# Appendix. Core–core repulsion in the frozen-core reduction: a wrong derivation and its repair

The derivation in Section 2 is **wrong**. It adds the repulsion of the bare nuclei, $Z_AZ_B/R$, to an energy computed for the valence electrons, and it concludes that the ions of barium oxide repel each other. The later sections identify the symptom, locate the faulty line, derive the correct core–core term and evaluate the error for two choices of the barium core.

## 1. Premises and notation

Formulas are in Hartree atomic units, and numerical results are converted to eV and Å. The nuclei are fixed point charges $Z_X$, with $X=A,B$, a distance $R$ apart. All charges interact through the instantaneous Coulomb law. Each atom has a frozen, closed-shell core of $N_X$ electrons with a spherical number density $\rho_X(s)$. The core charge is

$$Q_X=Z_X-N_X,\qquad N_X=4\pi\int_0^\infty\rho_X(s)\,s^2\,ds .$$

Except where exponential tails are introduced, each core lies within a sphere of radius $c_X$, and $R\ge c_A+c_B$.

The valence electrons are described by

$$H_{\rm val}=\sum_i\Big[-\tfrac12\nabla_i^2+\sum_{X=A,B}\big(V_X(r_{iX})+W_X\big)\Big]+\sum_{i<j}\frac1{r_{ij}} . \tag{1}$$

Here $V_X$ is the potential energy of an electron in the electrostatic field of nucleus $X$ and its core density. The operator $W_X$ contains exchange with the core, the constraint of orthogonality to the core orbitals, and any relativistic one-centre terms. It is taken to vanish on functions that have no amplitude in the core sphere. Relativity thus enters through $W_X$ and through the shape of $\rho_X$. The expectation value of Eq. (1) is written $E_{\rm val}(R)$.

The test system is an assumed rigid-ion model. Centre $X$ holds $n_X$ valence electrons in a spherical cloud and has the net charge $q_X=Q_X-n_X$. The two ions keep their shapes, do not overlap, and are described by an antisymmetrised product of their wave functions. The symbol $\Delta$ denotes an energy measured from infinite separation.

For BaO, $A$ is barium with $Z_A$ = 56 and $B$ is oxygen with $Z_B$ = 8. The oxygen core is $1s^2$, so that $Q_B=6$. Two barium cores are compared:

- The **large core** holds 54 electrons, including $5s$ and $5p$, and has $Q_A=2$.
- The **small core** holds 46 electrons, ends with the $4d$ shell, and has $Q_A=10$.

The assumed net charges are $q_A=-q_B$ = 2. The pair is placed at the nearest-neighbour distance of the rock-salt crystal, $R=a/2$ = 2.77 Å, where $a$ = 5.54 Å is the compiled lattice constant at 300 K (Santana 2016).

## 2. The attempt (wrong)

**Step 1.** The Born–Oppenheimer energy is the electronic energy plus the repulsion of the nuclei. The cores are frozen, so the attempt counts their energy as a constant and writes

$$\tilde E(R)=E_{\rm val}(R)+\frac{Z_AZ_B}{R}+\text{const}. \qquad\textbf{(wrong)} \tag{2}$$

**Step 2.** By Newton's shell theorem, a spherical charge distribution acts outside itself as a point charge at its centre. An electron outside core $X$ therefore has $V_X=-Q_X/r$, and the two valence clouds repel each other as point charges.

**Step 3.** The kinetic energy, the terms in $W_X$ and all other interactions within one ion are independent of $R$. Three terms remain: the attraction of cloud $A$ to core $B$, the attraction of cloud $B$ to core $A$, and the repulsion of the clouds. With $n_X=Q_X-q_X$ their sum is

$$\Delta E_{\rm val}=\frac{-n_AQ_B-n_BQ_A+n_An_B}{R}=\frac{q_Aq_B-Q_AQ_B}{R}. \tag{3}$$

**Step 4.** Insertion of Eq. (3) into Eq. (2) gives

$$\Delta\tilde E=\frac{q_Aq_B+D}{R}\qquad\textbf{(wrong)}, \tag{4}$$

where

$$D=Z_AZ_B-Q_AQ_B . \tag{5}$$

For BaO the numerator of Eq. (4) is 432 with the large core and 384 with the small core. The pair energies are +2246 eV and +1996 eV. The wrong conclusion is that $\mathrm{Ba^{2+}}$ and $\mathrm{O^{2-}}$ repel each other at every distance at which they do not overlap.

## 3. The symptom

**Neutral atoms acquire a Coulomb tail.** Set $q_A=q_B=0$. Two neutral, spherical, non-overlapping atoms produce no field at each other's charges, so their electrostatic interaction is zero. Equation (4) gives $D/R$ instead. For neutral Ba and O atoms 10 nm apart, this is 62.8 eV with the large core and 55.9 eV with the small core. The coefficient of $1/R$ must be the product of the net charges, so a nonzero value for neutral atoms shows that some charge has been miscounted.

**The energy depends on the partition.** Moving the eight $5s$ and $5p$ electrons from the core to the valence space changes neither the total density of the rigid ions nor their interaction. Yet it lowers Eq. (4) by $8Q_B/R$, which is 250 eV at the chosen distance.

Tests on the valence problem at one geometry cannot reveal the fault. The term $Z_AZ_B/R$ contains no electron coordinate, so it shifts all electronic states equally. Wave functions, densities and vertical excitation energies are unaffected. The fault appears in forces and in energy differences between geometries.

## 4. The faulty line

Steps 2 and 3 are correct. The faulty line is Eq. (2). The term $Z_AZ_B/R$ belongs with the energy of all the electrons, and freezing a core fixes its internal energy but leaves its interaction with the other centre dependent on $R$.

Take the total wave function to be an antisymmetrised product of the frozen cores and a valence function orthogonal to them. Orbitals in disjoint core spheres are mutually orthogonal and have no exchange integral. Sorting the terms of the all-electron energy then gives

$$E(R)=E_A^{\rm core}+E_B^{\rm core}+E_{\rm val}(R)+E_{\rm cc}(R). \tag{6}$$

The constants $E_X^{\rm core}$ are the energies of the isolated cores, each in the field of its own nucleus. The core–core term is

$$E_{\rm cc}=\frac{Z_AZ_B}{R}-Z_BU_A(R)-Z_AU_B(R)+J(R), \tag{7}$$

with

$$U_X(r)=\int\frac{\rho_X(s)}{|\mathbf r-\mathbf s|}\,d^3s,\qquad J(R)=\int\rho_B(|\mathbf r-\mathbf R|)\,U_A(r)\,d^3r .$$

Equation (2) keeps the first term of Eq. (7) and drops the other three: the attraction of each core cloud to the other nucleus, and the repulsion of the two core clouds. In the attempt, the core electrons screen the nuclei from the valence electrons but fail to screen them from each other.

## 5. The mended derivation

The average of $1/|\mathbf r-\mathbf s|$ over the directions of $\mathbf s$ is $1/\max(r,s)$. Hence

$$U_X(r)=\frac{4\pi}{r}\int_0^r\rho_X\,s^2\,ds+4\pi\int_r^\infty\rho_X\,s\,ds .$$

Write the first integral as the integral over all $s$ minus the part beyond $r$. This gives

$$U_X(r)=\frac{N_X}{r}-t_X(r),\qquad t_X(r)=4\pi\int_r^\infty\rho_X(s)\,\frac{s\,(s-r)}{r}\,ds . \tag{8}$$

The potential in Eq. (1) is $V_X=-Z_X/r+U_X$, so

$$V_X(r)=-\frac{Q_X}{r}-4\pi\int_r^\infty\rho_X(s)\,\frac{s\,(s-r)}{r}\,ds . \tag{9}$$

The integrand is non-negative, so the electrostatic potential energy obeys $V_X(r)\le-Q_X/r$. The integral involves the density beyond $r$ and vanishes for $r\ge c_X$. The asymptotic charge of the core is therefore $Q_X$, whatever its radial shape.

Insert Eq. (8) into Eq. (7). The point-charge terms combine as

$$Z_AZ_B-Z_BN_A-Z_AN_B+N_AN_B=Q_AQ_B ,$$

which leaves

$$E_{\rm cc}=\frac{Q_AQ_B}{R}+\delta(R),\qquad \delta=Z_Bt_A(R)+Z_At_B(R)+J-\frac{N_AN_B}{R}. \tag{10}$$

For $R\ge c_A+c_B$, each nucleus lies outside the other core, so $t_A(R)=t_B(R)=0$. Moreover $U_A=N_A/r$ throughout core $B$, and therefore $J=N_AU_B(R)=N_AN_B/R$. Thus $\delta=0$, and the line that replaces Eq. (2) is

$$\boxed{E(R)=E_{\rm val}(R)+\frac{Q_AQ_B}{R}+\text{const}.} \tag{11}$$

Equation (11) requires frozen, spherical, non-overlapping cores. It places no condition on the overlap of the valence clouds.

For the rigid ions, Eqs. (3) and (11) give

$$\Delta E=\frac{q_Aq_B}{R}. \tag{12}$$

This vanishes for neutral atoms and contains no reference to the partition into core and valence. Both symptoms are gone.

## 6. Cores with exponential tails

Equations (7) to (10) also give the electrostatic energy of two rigid spherical densities that overlap. In this section $\delta$ denotes that electrostatic correction; exchange and orthogonalisation between the cores are not part of its definition. Take the model densities

$$\rho_X(s)=\frac{N_X\kappa_X^3}{8\pi}\,e^{-\kappa_Xs}.$$

Equation (8) then yields

$$t_X(r)=N_X\,e^{-\kappa_Xr}\left(\frac1r+\frac{\kappa_X}{2}\right), \tag{13}$$

and the ratio $t_X/\rho_X$ tends to $4\pi/\kappa_X^2$ at large $r$.

The Fourier transform of the density is $N_XF_X(k)$, with $F_X=\kappa_X^4/(\kappa_X^2+k^2)^2$, so that

$$J=\frac{2N_AN_B}{\pi}\int_0^\infty F_AF_B\,\frac{\sin kR}{kR}\,dk .$$

Extend the integral to the whole real axis, write the sine as the imaginary part of $e^{ikR}$, and close the contour in the upper half-plane. The pole at $k=0$ supplies $N_AN_B/R$. For $\kappa_A\ne\kappa_B$, the double poles at $i\kappa_A$ and $i\kappa_B$ supply the remainder:

$$J=N_AN_B\left(\frac1R-g_{AB}-g_{BA}\right),$$

$$g_{AB}=\frac{\kappa_B^4\,e^{-\kappa_AR}}{(\kappa_B^2-\kappa_A^2)^2}\left[\frac{\kappa_B^2-3\kappa_A^2}{(\kappa_B^2-\kappa_A^2)\,R}+\frac{\kappa_A}{2}\right].$$

The function $g_{BA}$ follows by exchanging the labels. Equation (10) becomes

$$\delta=Z_Bt_A(R)+Z_At_B(R)-N_AN_B\,(g_{AB}+g_{BA}). \tag{14}$$

Every term carries an exponential factor. If $A$ is the more diffuse core, $\kappa_A<\kappa_B$, then

$$\lim_{R\to\infty}\frac{\delta(R)}{\rho_A(R)}=\frac{4\pi}{\kappa_A^2}\left[Z_B-\frac{N_B\,\kappa_B^4}{(\kappa_B^2-\kappa_A^2)^2}\right]. \tag{15}$$

At large $R$ the correction decays like the density of the more diffuse core. In that limit it leaves the coefficient of $1/R$ unchanged and cannot compensate the term $D/R$.

## 7. Size of the error in BaO

For non-overlapping cores, subtraction of Eq. (11) from Eq. (2), with the same constant, gives

$$\tilde E-E=\frac DR,\qquad D=Z_AN_B+Q_BN_A . \tag{16}$$

The valence energy cancels, so this error is the same for any valence wave function. It produces a spurious repulsive force $D/R^2$. The table gives the values at $R$ = 2.77 Å. The three rows marked "model" rest on the assumed rigid ions, and the others do not.

| Quantity | Large core, $Q_A=2$ | Small core, $Q_A=10$ |
|---|---|---|
| $Z_AZ_B$ | 448 | 448 |
| $Q_AQ_B$ | 12 | 60 |
| $D$ | 436 | 388 |
| Bare repulsion $Z_AZ_B/R$ (eV) | 2328.9 | 2328.9 |
| Core repulsion $Q_AQ_B/R$ (eV) | 62.4 | 311.9 |
| $\Delta E_{\rm val}$, model (eV) | -83.2 | -332.7 |
| Wrong $\Delta\tilde E$, model (eV) | 2245.7 | 1996.2 |
| Mended $\Delta E$, model (eV) | -20.8 | -20.8 |
| Error $D/R$ (eV) | 2266.5 | 2017.0 |
| Spurious force $D/R^2$ (eV/Å) | 818 | 728 |

The compiled cohesive energy of the crystal at 0 K is 5.045 eV per atom (Santana 2016), or 10.09 eV per formula unit. The error for a single Ba–O pair is 225 times the latter value with the large core and 200 times with the small core. Changing to the small core removes 11 % of the error.

To evaluate the tail correction, assume the decay constants $\kappa_A$ = 6 Å$^{-1}$ for the large core, $\kappa_A$ = 10 Å$^{-1}$ for the small core, and $\kappa_B$ = 30 Å$^{-1}$ for oxygen. Equation (14) gives $\delta$ = 9.3 × 10⁻⁴ eV and 1.8 × 10⁻⁸ eV, respectively. For these model densities, both corrections are less than a millionth of $D/R$.

The distance $R$ is varied in the figure, which compares the error $D/R$ with the tail correction $\delta$ of Eq. (14) at fixed $\kappa_A$ = 6 Å$^{-1}$ (large core) or 10 Å$^{-1}$ (small core) and $\kappa_B$ = 30 Å$^{-1}$. On the logarithmic scale the error is almost the same for the two cores and falls only as $1/R$. The correction lies orders of magnitude below it over the whole range and decays exponentially, faster for the small core.

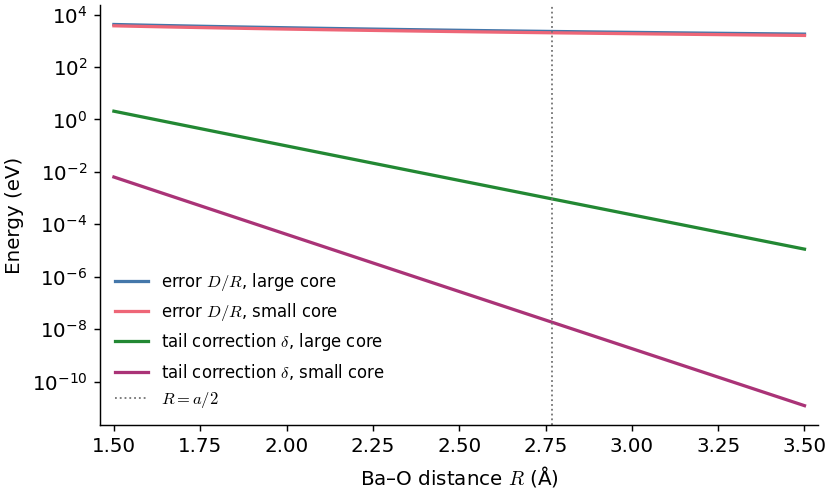

In a crystallite the pair errors accumulate, because $D_{XY}=Z_XZ_Y-Q_XQ_Y$ is positive for Ba–Ba, O–O and Ba–O pairs alike. A cube of $m^3$ conventional cells contains $M=4m^3$ formula units. It has $M(M-1)/2$ pairs of each like kind and $M^2$ unlike pairs, and no distance in it exceeds $\sqrt3\,ma$. For non-overlapping cores the error per formula unit therefore obeys

$$\frac{\tilde E-E}{M}>\frac{(4m^3-1)\,D_\Sigma}{2\sqrt3\,m\,a}, \tag{17}$$

where

$$D_\Sigma=D_{AA}+D_{BB}+2D_{AB}=(Z_A+Z_B)^2-(Q_A+Q_B)^2 .$$

The coefficient $D_\Sigma$ is 4032 for the large core and 3840 for the small core. At $m$ = 10 the bounds are 1.21 × 10⁶ eV and 1.15 × 10⁶ eV per formula unit. The bound grows as $m^2$, so with either barium core the error per formula unit diverges as the crystallite grows.